# How does the gravitational phase of an electron interferometer respond to changes?

**Lecturer:** A biprism sends electrons along two paths enclosing a rhombus of length $L$ and greatest width $s$. Its plane is tilted by $\alpha$ from the horizontal, about the horizontal source–detector axis $x$. Predict how the gravitational phase difference responds to energy, tilt, size and mass.

**Student:** There is none. Both paths fall alike.

**Lecturer:** But their heights differ. Assume nonrelativistic, semiclassical motion in uniform gravity $g$, paths nearly parallel to the axis, and a thin biprism acting symmetrically. Each path accumulates the phase $\phi=\int p\,dl/\hbar$. With inertial mass $m_i$, gravitational mass $m_g$ and kinetic energy $E=p_0^2/2m_i$ on the axis, the momentum at height $z$ above it is

$$p=\sqrt{2m_i(E-m_g g z)}\approx p_0-\frac{m_i m_g g z}{p_0},$$

to first order in $m_g g z/E$.

**Student:** Gravity also bends the paths.

**Lecturer:** The total phase is stationary between fixed endpoints, so bending contributes nothing at first order. Define $\Delta\phi=\phi_1-\phi_2$, with path 1 the lower for $0<\alpha<\pi$. Where the paths are $w(x)$ apart, their heights differ by $w\sin\alpha$, and $\int w\,dx=A=Ls/2$. With $\lambda=h/p_0$,

$$\Delta\phi=\frac{m_i m_g g A\sin\alpha}{\hbar p_0}=\frac{2\pi m_i m_g g\lambda A\sin\alpha}{h^2}=\frac{m_g gHT}{\hbar}.$$

Here $H=A\sin\alpha/L$ is the mean height difference and $T=m_iL/p_0$ the horizontal transit time. The lower path has more momentum and gains more phase.

Now set $m_i=m_g=m$, and retune the biprism after each change to keep the rhombus's shape.

**Student:** Then lowering the energy lowers the momentum and shrinks the effect.

**Lecturer:** It shrinks each path's phase, but their difference grows with $T$. Quarter the energy: $T$ doubles, and so does $\Delta\phi$.

**Student:** Tilting leaves the area unchanged. Why should it matter?

**Lecturer:** It changes $H$. Going from $\alpha=\pi/2$ to $\pi/6$ halves the phase; going to $-\pi/2$ puts path 1 on top and reverses the sign. Doubling both lengths doubles $H$ and $T$, giving a factor of four.

**Student:** At least mass must cancel, as in free fall.

**Lecturer:** It cancels from the acceleration, but the phase contains the product $m_im_g$. At fixed wavelength $\Delta\phi\propto m^2\lambda$ grows as $m^2$. At fixed energy $\lambda\propto m^{-1/2}$, so it grows as $m^{3/2}$. Protons give a larger phase either way.

**Student:** Then could gravity disturb an electron experiment?

**Lecturer:** Take $E=$ 1 keV and $\alpha=\pi/2$. Assume a model device with $L=$ 0.2 m, $s=$ 0.1 mm, $g=$ 9.8 m/s² and a phase resolution of 0.01 rad. Then $\lambda=$ 38.8 pm, $T=$ 10.7 ns and $H=$ 0.050 mm. The expansion parameter $mgH/E$ is 2.8 × 10⁻¹⁸. Changing one condition at a time gives:

| Change | $\Delta\phi$ (rad) | Ratio to original |
|---|---|---|
| None | 4.51 × 10⁻⁸ | 1 |
| Energy quartered | 9.03 × 10⁻⁸ | 2.0 |
| $\alpha=\pi/6$ | 2.26 × 10⁻⁸ | 0.5 |
| $\alpha=-\pi/2$ | −4.51 × 10⁻⁸ | -1.0 |
| $L$ and $s$ doubled | 1.81 × 10⁻⁷ | 4.0 |
| Protons, same energy | 0.00355 | 7.87 × 10⁴ |
| Protons, same wavelength | 0.152 | 3.37 × 10⁶ |

**Student:** So protons at the same wavelength would show it.

**Lecturer:** Yes, that entry alone exceeds the assumed resolution. Every electron entry lies more than four orders of magnitude below it, so gravity is negligible for the electrons in this model. Reaching the resolution at the original energy and tilt would take an area of 2.2 m² instead of 10 mm².

Compare protons with electrons as the energy varies, keeping $L=$ 0.2 m, $s=$ 0.1 mm and $\alpha=\pi/2$: both phases fall as $E^{-1/2}$, so on logarithmic axes the lines are parallel, a factor of 7.87 × 10⁴ apart. The electrons stay below the assumed resolution over the whole plotted range. The protons exceed it below 126 eV, a range that includes the 0.545 eV at which they have the original electron wavelength.

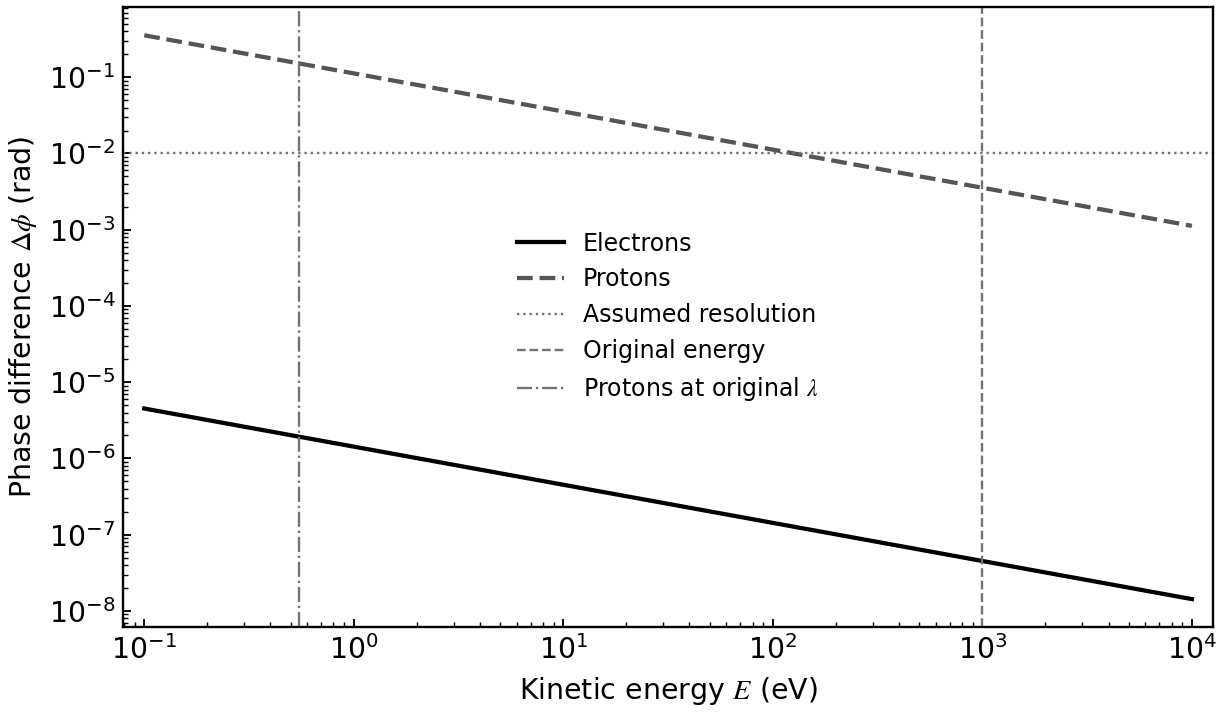

